\section{Capture envelope of a flanged exhaust in a cross-draft}

A flanged exhaust opening draws in the volume flow $Q$ while a draft of speed $U$ blows along the flange. Gas leaking nearby ends either in the duct or in the room. The surface that separates the two outcomes is the capture envelope. The problems below derive its shape from the two lengths
\begin{equation}
r_s=\sqrt{\frac{Q}{2\pi U}},\qquad R_\infty=\sqrt{\frac{2Q}{\pi U}}=2r_s ,
\label{eq:lengths}
\end{equation}
the distance to the downstream stagnation point and the radius of the semicircle of air captured from far upstream. They then turn the shape into a test for a single fitting and apply it to a cylinder change near an open door.

\subsection*{Premises and conventions}

\begin{itemize}
\item The flange and the wall form one infinite plane, and air fills the half-space in front of it. The opening is a point on this plane, taken as the origin.
\item The air flow is steady, incompressible and irrotational. Air may slide along the wall but cannot cross it.
\item The $x$ axis lies in the wall and points downstream, so the undisturbed draft is $+U$ along $x$, with $U>0$. The $y$ axis also lies in the wall, and $z\ge 0$ is the distance from it.
\item The distance from the opening is $r=\sqrt{x^2+y^2+z^2}$, the distance from the $x$ axis is $\rho=\sqrt{y^2+z^2}$, and $\theta$ is the angle from the downstream axis: $x=r\cos\theta$, $\rho=r\sin\theta$.
\item $Q>0$ is the volume flow into the opening. The abbreviation $k=Q/(2\pi)$ gives $k=Ur_s^2$.
\item Leaked gas moves with the local air velocity. Its buoyancy, jet momentum, diffusion and effect on the air flow are left out of the model.
\end{itemize}

\subsection*{Problem 1: The velocity field}

The opening alone draws air equally from all directions of the half-space. Find its velocity field and add the draft.

\textbf{Solution.} A hemisphere of radius $r$ around the opening has area $2\pi r^2$. Since the air is incompressible, the same flow $Q$ crosses every such hemisphere, so the inward speed is
\begin{equation}
v(r)=\frac{Q}{2\pi r^2}=\frac{k}{r^2}.
\end{equation}
The factor is $2\pi$ and not $4\pi$ because the wall removes half of the sphere.

This velocity points along the radius. At the wall the radius lies in the wall, so no air crosses it. The draft is parallel to the wall and meets the same condition. Both fields are free of divergence and curl away from the origin, and so is their sum. Its components along $x$ and away from the $x$ axis are
\begin{equation}
u_x=U-\frac{kx}{r^3},\qquad u_\rho=-\frac{k\rho}{r^3}.
\label{eq:velocity}
\end{equation}
Neither component depends on the angle around the $x$ axis. The flow is therefore one half of a flow with rotational symmetry about a line in the wall.

\subsection*{Problem 2: The stagnation point}

Find every point where the air is at rest, and describe the motion close to it.

\textbf{Solution.} Rest requires $u_\rho=0$, which by \eqref{eq:velocity} means $\rho=0$. The point must lie on the $x$ axis, where $r=|x|$ and
\begin{equation}
u_x(x,0)=
\begin{cases}
U+k/x^2, & x<0,\\
U-k/x^2, & x>0.
\end{cases}
\end{equation}
The upper line is positive throughout: upstream of the opening, draft and suction point the same way. The lower line vanishes at one place,
\begin{equation}
x=\sqrt{\frac{k}{U}}=\sqrt{\frac{Q}{2\pi U}}=r_s .
\end{equation}
This is the single stagnation point. Between the opening and $r_s$ the air on the axis flows back to the opening; beyond $r_s$ it leaves with the draft.

To first order in the displacement from this point, \eqref{eq:velocity} gives
\begin{equation}
u_x\simeq\frac{2U}{r_s}(x-r_s),\qquad u_\rho\simeq-\frac{U}{r_s}\rho .
\end{equation}
Air approaches the stagnation point from the room side and parts along the wall, one share returning to the opening and the other going downstream.

\subsection*{Problem 3: A label for streamlines}

Find a function $\psi(x,\rho)$ that is constant along each streamline, and relate it to volume flow.

\textbf{Solution.} Define the Stokes stream function by
\begin{equation}
u_x=\frac{1}{\rho}\frac{\partial\psi}{\partial\rho},\qquad
u_\rho=-\frac{1}{\rho}\frac{\partial\psi}{\partial x}.
\end{equation}
Its rate of change along the motion is then
\begin{equation}
u_x\frac{\partial\psi}{\partial x}+u_\rho\frac{\partial\psi}{\partial\rho}
=-\rho u_xu_\rho+\rho u_\rho u_x=0 ,
\end{equation}
so $\psi$ keeps its value along a streamline. For the field \eqref{eq:velocity} one solution is
\begin{equation}
\psi=\frac{U\rho^2}{2}+\frac{kx}{r}=\frac{U}{2}r^2\sin^2\theta+k\cos\theta .
\label{eq:psi}
\end{equation}
To check it, use $\partial(x/r)/\partial\rho=-x\rho/r^3$ and $\partial(x/r)/\partial x=\rho^2/r^3$. The two definitions then return $u_x$ and $u_\rho$.

Now take a half-disc of radius $\rho$ that stands on the wall, perpendicular to the $x$ axis, at position $x\neq0$. A thin half-ring in it has area $\pi\rho'\,d\rho'$, so the flow through the half-disc in the $+x$ direction is
\begin{equation}
\int_0^{\rho}u_x\,\pi\rho'\,d\rho'=\pi\left[\psi(x,\rho)-\psi(x,0)\right].
\label{eq:flux}
\end{equation}
On the axis \eqref{eq:psi} gives $\psi(x,0)=-k$ upstream of the opening and $+k$ downstream of it.

\subsection*{Problem 4: Which air is captured?}

Show that a particle off the axis reaches the opening if its label satisfies $\psi<k$ and escapes if $\psi>k$. Find the surface between the two cases.

\textbf{Solution.} The suction acts along the radius and cannot change $\theta$. The draft has the component $-U\sin\theta$ in the direction of growing $\theta$, hence
\begin{equation}
r\frac{d\theta}{dt}=-U\sin\theta .
\label{eq:theta}
\end{equation}
Off the axis, $\theta$ decreases all the time. Let the particle have the label $\psi=c$. Solving \eqref{eq:psi} for the distance gives its path,
\begin{equation}
r^2=\frac{2\,(c-k\cos\theta)}{U\sin^2\theta}.
\label{eq:path}
\end{equation}
Since $r^2>0$ and $\cos\theta>-1$ off the axis, $c>-k$. Three cases remain.

\emph{Case $-k<c<k$.} There is an angle $\theta_0$ between $0$ and $\pi$ with $k\cos\theta_0=c$, and \eqref{eq:path} gives $r=0$ there. Between the starting angle and $\theta_0$ the distance $r$ stays bounded and $\sin\theta$ stays above a positive value. By \eqref{eq:theta} the angle then falls at a rate that stays above a positive value, so $\theta_0$ is reached in finite time. The particle enters the opening.

\emph{Case $c>k$.} The numerator of \eqref{eq:path} is positive at every angle, so the path never meets the opening. The angle falls towards zero, where the numerator tends to $2(c-k)>0$ and the denominator to zero. Thus $r$ grows without bound and the particle leaves downstream.

\emph{Case $c=k$.} With $\sin^2\theta=(1-\cos\theta)(1+\cos\theta)$ and $1+\cos\theta=2\cos^2(\theta/2)$, the path becomes
\begin{equation}
r_e(\theta)=\frac{r_s}{\cos(\theta/2)} .
\label{eq:envelope}
\end{equation}
It runs into the stagnation point as $\theta\to0$.

The surface \eqref{eq:envelope}, turned about the $x$ axis through the half-space, is the capture envelope. A point is captured if $r<r_e(\theta)$. This also covers the axis: at $\theta=0$ it demands $r<r_s$, and for $\theta\to\pi$ the bound goes to infinity, both in agreement with Problem 2. Because $\cos(\theta/2)\le1$, every point closer to the opening than $r_s$ is captured, in whatever direction along the wall the draft blows.

\subsection*{Problem 5: The upstream semicircle}

Find the radius of the envelope about the $x$ axis beside the opening and far upstream. Confirm the second value by a flow balance.

\textbf{Solution.} Multiplying \eqref{eq:envelope} by $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ gives
\begin{equation}
\rho_e=2r_s\sin(\theta/2).
\label{eq:rho}
\end{equation}
In the plane $x=0$ the angle is $\pi/2$ and $\rho_e=\sqrt2\,r_s$. Far upstream $\theta\to\pi$ and $\rho_e\to2r_s$. The cross-section is a semicircle because the wall cuts the circle of revolution in half.

For the balance, note that far upstream the suction has died away and the air moves at $U$. All air that enters the opening from there crosses a semicircle of radius $R_\infty$, so
\begin{equation}
U\,\frac{\pi R_\infty^2}{2}=Q
\quad\Longrightarrow\quad
R_\infty=\sqrt{\frac{2Q}{\pi U}}=2r_s .
\end{equation}
Both routes agree, which proves \eqref{eq:lengths}.

The flow relation \eqref{eq:flux} extends the balance to other planes. On the envelope $\psi=k$. At any $x<0$ the flow inside the envelope is $\pi[k-(-k)]=2\pi k=Q$. At $0<x<r_s$ it is $\pi[k-k]=0$: the air carried past the opening in the outer part of the section equals the air that returns near the wall axis. The region downstream of the opening is therefore fed by air that first overshoots and then turns back.

\subsection*{Problem 6: Exhaust flow needed for one fitting}

A fitting sits at $(x,y,z)$. Find the flow $Q_c$ above which a leak there is captured.

\textbf{Solution.} Square the capture condition $r<r_s/\cos(\theta/2)$ and insert $r_s^2=Q/(2\pi U)$:
\begin{equation}
Q>2\pi U r^2\cos^2(\theta/2)=\pi U r^2(1+\cos\theta).
\end{equation}
With $r\cos\theta=x$ the threshold is
\begin{equation}
Q_c=\pi U\,r\,(r+x).
\label{eq:Qc}
\end{equation}
Three positions show how it works. On the downstream axis $x=r$ and $Q_c=2\pi Ur^2$, the stagnation condition. Straight in front of the opening $x=0$ and $Q_c=\pi Ur^2$, half as much. Far upstream at fixed $\rho$,
\begin{equation}
r(r+x)=\frac{r\rho^2}{r-x}\longrightarrow\frac{\rho^2}{2},
\end{equation}
so $Q_c\to\pi U\rho^2/2$, the semicircle condition.

At fixed exhaust flow, \eqref{eq:Qc} also gives the draft at which capture is lost:
\begin{equation}
U_c=\frac{Q}{\pi r(r+x)} .
\label{eq:Uc}
\end{equation}

\subsection*{Problem 7: Draft of unknown heading}

The draft stays parallel to the wall, but its heading is unknown. The fitting has the offset $d>0$ from the opening, measured along the wall, and the distance $z$ from the wall. For which headings is a leak lost, and which exhaust flow captures it at every heading?

\textbf{Solution.} Let $\varphi$ be the angle between the draft direction and the offset, between $0$ and $\pi$. Then $x=d\cos\varphi$, while $r=\sqrt{d^2+z^2}$ does not depend on the heading. The condition $Q>Q_c$ becomes
\begin{equation}
\cos\varphi<C,\qquad C=\frac{1}{d}\left(\frac{Q}{\pi Ur}-r\right).
\label{eq:C}
\end{equation}
For $-1<C<1$ the leak misses the duct if $\varphi\le\varphi_c=\arccos C$, that is, if the draft blows from the opening towards the fitting within this angle. The largest value of $\cos\varphi$ is 1, so capture at every heading requires
\begin{equation}
Q>Q_{\mathrm{any}}=\pi U\,r\,(r+d).
\label{eq:Qany}
\end{equation}

\subsection*{Problem 8: Cylinder change with the gas-room door open}

A flanged exhaust in a gas-room wall draws 0.3 m$^3$/s. The cylinder connection that is opened during a change sits 0.15 m downstream of the opening, 0.1 m to the side and 0.35 m in front of the wall. The draft along the wall comes from the door side. It is 0.1 m/s with the door shut and 0.5 m/s with the door open. Is a leak at the connection captured in both states?

\textbf{Solution.} The connection lies at $r=$ 0.394 m. Equations \eqref{eq:lengths}, \eqref{eq:rho} and \eqref{eq:Qc} give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & door shut & door open\\
\hline
stagnation distance $r_s$ (m) & 0.691 & 0.309\\
radius beside the opening $\sqrt2\,r_s$ (m) & 0.977 & 0.437\\
upstream radius $2r_s$ (m) & 1.38 & 0.618\\
flow needed $Q_c$ (m$^3$/s) & 0.0672 & 0.336\\
\hline
\end{tabular}
\end{center}

With the door shut the exhaust flow exceeds $Q_c$, and the leak is captured. With the door open it falls short, and the leak goes into the room. By \eqref{eq:Uc} the change occurs at a draft of 0.446 m/s.

The upstream semicircle alone would give the wrong answer here. The connection is 0.364 m from the $x$ axis, which is less than $2r_s$ and even less than $\sqrt2\,r_s$ with the door open. It is lost because it sits downstream, where the envelope narrows towards the stagnation point.

The connection lies below the envelope for the shut door, on the captured side, but above the one for the open door. The curves give the position $x$ of the envelope at each distance $\rho$ from the $x$ axis, with the draft pointing up the figure, for an exhaust flow of 0.3 m$^3$/s and drafts of 0.1 and 0.5 m/s. Each curve meets $\rho=0$ at its stagnation point, and the open-door envelope falls steeply upstream as $\rho$ nears its upstream radius of 0.618 m.

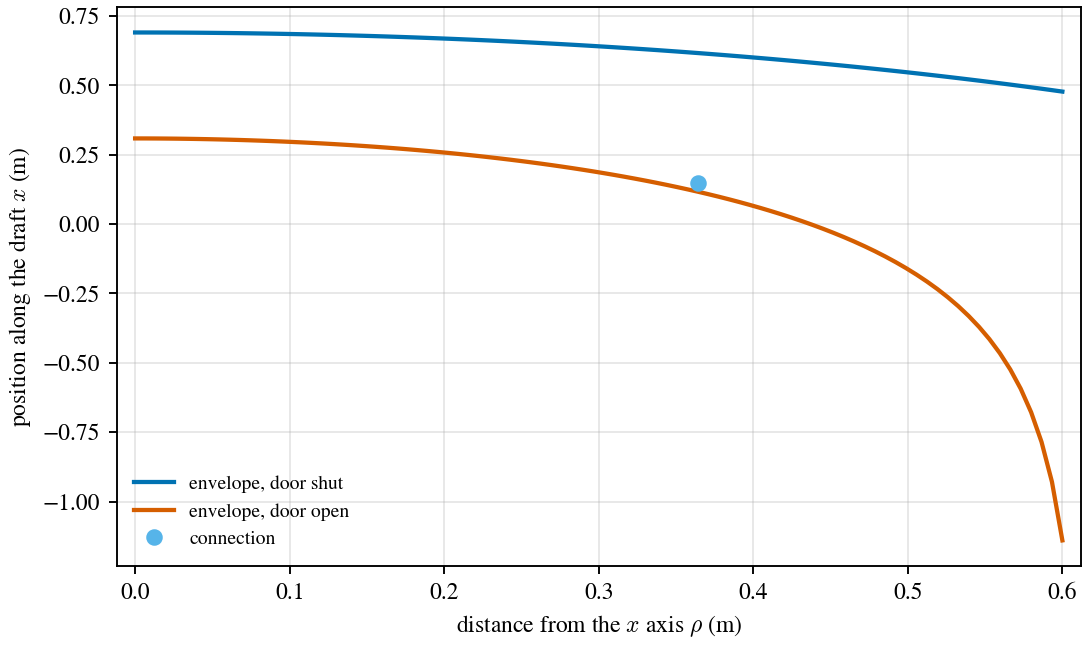

\subsection*{Problem 9: Two remedies and the duct reading}

For the open door, test two changes: (a) the connection is moved to the door side of the opening, with $x$ reversed and $y$, $z$ kept; (b) the connection stays and the exhaust is raised to 0.4 m$^3$/s. Then find what a gas sensor in the duct reads for a steady leak of 50 cm$^3$/s, measured at duct temperature and pressure. The incoming room air is free of the leaked gas.

\textbf{Solution.} (a) Reversing $x$ leaves $r$ unchanged and turns \eqref{eq:Qc} into $\pi Ur(r-|x|)$, which is 0.151 m$^3$/s. The original exhaust flow is above this value, so the leak is captured. The remedy relies on the draft coming from the door side.

(b) The offset along the wall is $d=$ 0.180 m. At the original exhaust flow \eqref{eq:C} gives $\varphi_c=$ 59.5 degrees, while the actual draft makes an angle of 33.7 degrees with the offset. The smaller actual angle confirms the loss found in Problem 8. Capture at every heading requires, by \eqref{eq:Qany}, more than 0.355 m$^3$/s. The raised flow meets this, so the leak is captured whichever way the open-door draft runs along the wall.

For the duct reading, let $G$ be the volume flow of the leak. In the steady state a captured leak enters the duct in full, and its volume fraction there is
\begin{equation}
X=\frac{G}{Q}.
\end{equation}
With the connection in its original place, the readings are:
\begin{itemize}
\item door shut, original exhaust flow: 167 parts per million;
\item door open, original exhaust flow: zero, since no streamline from the connection enters the duct;
\item door open, raised exhaust flow: 125 parts per million.
\end{itemize}
In this model a zero reading in the duct has two possible causes: there is no leak, or the leak lies outside the capture envelope. The test $Q>\pi Ur(r+x)$ at the connection rules out the second.